# Thermal stress from axial temperature curvature in a ribbon

## Statement

A thin elastic ribbon occupies $-c\le y\le c$, with its long axis along $x$. Its temperature $T(x)$ is uniform across the width and thickness and varies over an axial length $\ell$ much greater than $c$. The long edges are free, and no cross-section carries a net axial force or in-plane bending moment. Tensile stress is positive, and primes on $T$ denote derivatives with respect to $x$. To leading order in $c/\ell$, away from the ends,

$$
\sigma_{xx}=\frac{E\alpha T''}{6}\,(c^2-3y^2).
$$

Here $E$ is Young's modulus along $x$ and $\alpha$ is the linear expansion coefficient. The stress is $E\alpha T''c^2/6$ on the centre line and $-E\alpha T''c^2/3$ at the edges. It vanishes at $y=\pm c/\sqrt3$. The accompanying leading stresses are

$$
\sigma_{xy}=-\frac{E\alpha T'''}{6}\,y(c^2-y^2),\qquad
\sigma_{yy}=-\frac{E\alpha T''''}{24}\,(c^2-y^2)^2 .
$$

A linear axial profile, however steep, produces no stress when the ends are free as well.

## Premises

1. Strains are small and the material is linearly elastic, with constant $E$, $\alpha$, Poisson ratio $\nu$ and shear modulus $G$.
2. The ribbon is in plane stress: $\sigma_{zz}=\sigma_{xz}=\sigma_{yz}=0$. Body forces are omitted.
3. The material is isotropic, or it is cubic with its cube axes along $x$, $y$ and $z$. In the cubic case $G$ is independent of $E$ and $\nu$.
4. The temperature is a smooth function of $x/\ell$. The stress away from the ends varies on the same axial scale and has an expansion in powers of $(c/\ell)^2$.

Let $\vartheta=T-T_{\rm ref}$, where the ribbon is free of stress and strain at the uniform temperature $T_{\rm ref}$. The strain relations are

$$
\varepsilon_{xx}=\frac{\sigma_{xx}-\nu\sigma_{yy}}{E}+\alpha\vartheta,\quad
\varepsilon_{yy}=\frac{\sigma_{yy}-\nu\sigma_{xx}}{E}+\alpha\vartheta,\quad
\gamma_{xy}=\frac{\sigma_{xy}}{G},
$$

where $\gamma_{xy}=\partial_yu+\partial_xv$ is the engineering shear strain and $(u,v)$ is the in-plane displacement.

## Proof

### Equation for the stress function

Define a stress function $\varphi(x,y)$ by

$$
\sigma_{xx}=\varphi_{yy},\qquad \sigma_{yy}=\varphi_{xx},\qquad \sigma_{xy}=-\varphi_{xy}.
$$

Both equilibrium equations then hold identically, because mixed derivatives commute:

$$
\partial_x\sigma_{xx}+\partial_y\sigma_{xy}=0,\qquad
\partial_x\sigma_{xy}+\partial_y\sigma_{yy}=0.
$$

Since the strains come from a displacement, they satisfy

$$
\partial_y^2\varepsilon_{xx}+\partial_x^2\varepsilon_{yy}=\partial_x\partial_y\gamma_{xy}.
$$

Substitution of the strain relations gives

$$
\frac{\varphi_{yyyy}-\nu\varphi_{xxyy}}{E}
+\frac{\varphi_{xxxx}-\nu\varphi_{xxyy}}{E}+\alpha T''
=-\frac{\varphi_{xxyy}}{G}.
$$

Multiplication by $E$ and collection of terms yield

$$
\varphi_{yyyy}+\beta\varphi_{xxyy}+\varphi_{xxxx}=-E\alpha T'',
\qquad \beta=\frac EG-2\nu .
$$

For an isotropic material, $G=E/[2(1+\nu)]$ and hence $\beta=2$.

### Conditions at the free edges

At $y=\pm c$, zero normal and shear traction mean $\varphi_{xx}=0$ and $\varphi_{xy}=0$. Integration along each edge gives

$$
\varphi(x,\pm c)=p_\pm x+q_\pm,\qquad \varphi_y(x,\pm c)=s_\pm,
$$

with constants $p_\pm$, $q_\pm$ and $s_\pm$. Zero axial force requires

$$
0=\int_{-c}^{c}\varphi_{yy}\,dy=s_+-s_-,
$$

so both slopes equal one constant $s$. Zero bending moment requires

$$
0=\int_{-c}^{c}y\varphi_{yy}\,dy
=2cs-\varphi(x,c)+\varphi(x,-c).
$$

This holds for every $x$. Therefore $p_+=p_-=p$ and $q_+-q_-=2cs$. Subtracting $px+sy+(q_++q_-)/2$ from $\varphi$ changes no stress, because all second derivatives of this function vanish. The edge conditions become

$$
\varphi=\varphi_y=0\qquad\text{at }y=\pm c.
$$

### Expansion for slow axial variation

Set $\xi=x/\ell$, $\eta=y/c$ and $\kappa=c/\ell$. Write $\vartheta=\vartheta_0+\tau\Theta(\xi)$, where $\vartheta_0$ is constant and $\tau$ is a temperature scale, and put $\varphi=E\alpha\tau c^2\kappa^2\Phi$. The equation becomes

$$
\Phi_{\eta\eta\eta\eta}+\beta\kappa^2\Phi_{\xi\xi\eta\eta}
+\kappa^4\Phi_{\xi\xi\xi\xi}=-\Theta''(\xi).
$$

Primes on $\Theta$ are derivatives with respect to $\xi$. Insert $\Phi=\Phi_0+\kappa^2\Phi_1+\dots$ and let $S_n=\partial_\eta^2\Phi_n$. The terms independent of $\kappa$ give

$$
\partial_\eta^2S_0=-\Theta'',\qquad
S_0=-\frac{\Theta''\eta^2}{2}+A\eta+D_0,
$$

where $A$ and $D_0$ may depend on $\xi$. Zero moment gives $A=0$. Zero force gives

$$
0=\int_{-1}^{1}S_0\,d\eta=-\frac{\Theta''}{3}+2D_0,
\qquad D_0=\frac{\Theta''}{6}.
$$

Thus $S_0=\Theta''(1-3\eta^2)/6$. Two integrations with $\Phi_0=\partial_\eta\Phi_0=0$ at the edges give

$$
\Phi_0=-\frac{\Theta''}{24}(1-\eta^2)^2 .
$$

Since $T''=\tau\Theta''/\ell^2$, restoration of the dimensions gives

$$
\varphi_0=-\frac{E\alpha T''}{24}(c^2-y^2)^2 .
$$

Its second derivatives are the three stresses in the statement. For a quadratic or cubic $T(x)$, $T''''=0$, so $\partial_x^2\varphi_0=0$. The two terms omitted at leading order then vanish, and $\varphi_0$ solves the full strip equation with free edges.

### First correction

The terms proportional to $\kappa^2$ give

$$
\partial_\eta^2S_1=-\beta\,\partial_\xi^2S_0
=-\frac{\beta\Theta''''}{6}(1-3\eta^2).
$$

Integrate twice. Zero moment removes the linear term, and zero force fixes the constant:

$$
S_1=\frac{\beta\Theta''''}{6}
\left(\frac{\eta^4}{4}-\frac{\eta^2}{2}+\frac{7}{60}\right).
$$

Indeed, the integral of the bracket over $-1\le\eta\le1$ is $1/10-1/3+7/30=0$. Where $\Theta''\ne0$, the ratio $\kappa^2S_1/S_0$ is

$$
\frac{7\beta\kappa^2}{60}\frac{\Theta''''}{\Theta''}\quad(\eta=0),
\qquad
\frac{\beta\kappa^2}{15}\frac{\Theta''''}{\Theta''}\quad(\eta=\pm1).
$$

The leading stress depends on the elastic constants through $E$ alone. The first correction contains the further factor $\beta=E/G-2\nu$, which equals 2 for an isotropic material.

### Why curvature, not gradient, produces stress

For $\vartheta=\vartheta_0+gx$, take the displacement

$$
u=\alpha\left[\vartheta_0x+\frac g2(x^2-y^2)\right],\qquad
v=\alpha(\vartheta_0+gx)y .
$$

Differentiation gives $\varepsilon_{xx}=\varepsilon_{yy}=\alpha\vartheta$ and $\gamma_{xy}=-\alpha gy+\alpha gy=0$. The thermal strain is therefore accommodated with zero stress, which also satisfies free-end conditions. For positive elastic energy, Kirchhoff's uniqueness theorem makes this the stress state of the free ribbon.

The term $-\alpha gy^2/2$ bows every cross-section by the same amount. In a slowly varying profile, the leading transverse expansion is $v=\alpha\vartheta y$. Vanishing leading shear strain then gives $u=u_0(x)-\alpha T'y^2/2$, and hence

$$
\sigma_{xx}=E\left(u_0'-\alpha\vartheta-\frac{\alpha T''y^2}{2}\right).
$$

Zero axial force sets $u_0'-\alpha\vartheta=\alpha T''c^2/6$, which reproduces the stated result. The stress thus arises from the change in bowing from one cross-section to the next, and this change is proportional to $T''$.

## Closed solution for an exponential profile

Let $T=T_a+\tau e^{-x/\ell}$, with constant $T_a$. Put $\Phi=e^{-\xi}g(\eta)$. Two derivatives with respect to $\xi$ reproduce the exponential, so

$$
g''''+\beta\kappa^2g''+\kappa^4g=-1,\qquad g(\pm1)=g'(\pm1)=0 .
$$

Here primes on $g$ are derivatives with respect to $\eta$. For $-2<\beta<2$, define

$$
a=\frac\kappa2\sqrt{2-\beta},\qquad
b=\frac\kappa2\sqrt{2+\beta},\qquad r_1=a+ib,\quad r_2=a-ib .
$$

Then $r_1r_2=\kappa^2$ and $r_1^2+r_2^2=-\beta\kappa^2$. Both numbers therefore solve $r^4+\beta\kappa^2r^2+\kappa^4=0$. The even solution that satisfies the edge conditions is

$$
g=\frac1{\kappa^4}\left[-1+
\frac{r_2\sinh r_2\cosh r_1\eta-r_1\sinh r_1\cosh r_2\eta}{\Delta}\right],
$$

$$
\Delta=r_2\sinh r_2\cosh r_1-r_1\sinh r_1\cosh r_2 .
$$

At $\eta=1$ the fraction is 1 and its derivative vanishes; evenness supplies the conditions at $\eta=-1$. The product formula for hyperbolic functions gives $\Delta=-i(b\sinh2a+a\sin2b)$. Since $\sinh2a>2a$ and $|\sin2b|\le2b$ for positive $a$ and $b$, $\Delta$ is nonzero.

Using $\sigma_{xx}=E\alpha\tau\kappa^2e^{-x/\ell}g''$ and separating real and imaginary parts gives the centre and edge stresses

$$
\sigma_{xx}(x,0)=2E\alpha\tau e^{-x/\ell}\,
\frac{a\cosh a\sin b-b\sinh a\cos b}{b\sinh2a+a\sin2b},
$$

$$
\sigma_{xx}(x,\pm c)=-E\alpha\tau e^{-x/\ell}\,
\frac{b\sinh2a-a\sin2b}{b\sinh2a+a\sin2b}.
$$

As $\kappa\to0$, these expressions tend to the leading stresses: the first fraction, including its factor 2, approaches $\kappa^2/6$, and the second approaches $\kappa^2/3$.

## Numerical illustration: a narrow germanium ribbon

Consider a germanium ribbon 2 cm wide, so $c=$ 1 cm. Its axis, width and thickness are assumed to lie along the three cube axes. The temperature follows the exponential profile with $T_a=$ 293 K, an assumed amplitude $\tau=$ 40 K and an assumed decay length $\ell=$ 5 cm. The section $x=0$ is taken away from the ribbon ends.

The compiled elastic constants are $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa (Råsander 2015, temperature not stated). The compiled expansion coefficient is $\alpha=$ 5.7 ppm/K at 
293 K (Kaye and Laby Online). These values are held constant over the profile.

Under uniaxial stress along a cube axis, zero transverse stress gives $C_{12}\varepsilon_{xx}+(C_{11}+C_{12})\varepsilon_{yy}=0$. Therefore

$$
\nu=\frac{C_{12}}{C_{11}+C_{12}},\qquad
E=C_{11}-2\nu C_{12}
=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}},
\qquad G=C_{44}.
$$

These relations give $E=$ 103 GPa, $\nu=$ 0.271 and $\beta=$ 0.994. The last value lies between $-2$ and 2, as the closed solution requires.

At $x=0$, the temperature curvature is $T''=\tau/\ell^2=$ 1.60 K/cm², and $\kappa=$ 0.200. The axial stresses are:

| Position | Leading formula (kPa) | Closed solution (kPa) |
|---|---:|---:|
| Centre, $y=0$ | 156.5 | 157.2 |
| Edges, $y=\pm c$ | −313.0 | −313.8 |

The centre is in tension and the edges are in compression. Relative to the leading formula, the closed solution increases the stress magnitude by 0.46 % at the centre and 0.26 % at the edges.

The axial stress at $x=0$, divided by $E\alpha T''c^2$, is plotted across the ribbon for the leading formula and for the closed solution with the germanium value $\beta=$ 0.994 and a shorter decay length $\ell=c$, so that $\kappa=1$. The leading curve changes from central tension to edge compression at $y=\pm c/\sqrt3$. Even at $\kappa=1$ the closed solution keeps nearly the same shape, with somewhat greater tension at the centre and compression at the edges.

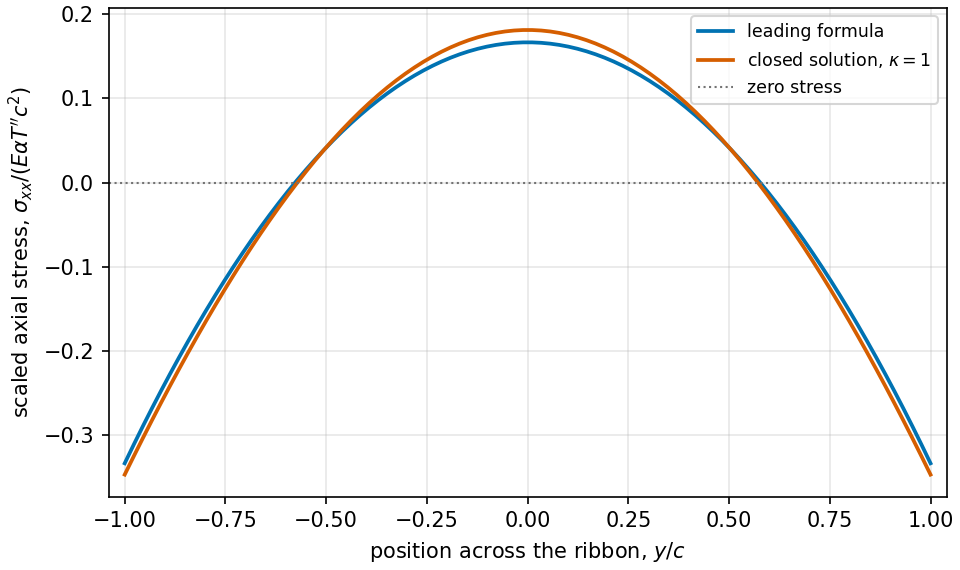

The leading shear stress has its greatest magnitude at $y=\pm c/\sqrt3$, where $y(c^2-y^2)$ is stationary. With $|T'''|=\tau/\ell^3$, this magnitude is

$$
|\sigma_{xy}|_{\max}=\frac{E\alpha\tau c^3}{9\sqrt3\,\ell^3},
$$

or 12.0 kPa.

The axial gradient at $x=0$ has magnitude $\tau/\ell=$ 8 K/cm. A linear profile with this same gradient would leave the free ribbon unstressed. In this model, the edge compression of 313 kPa from the leading formula comes from the curvature of the profile.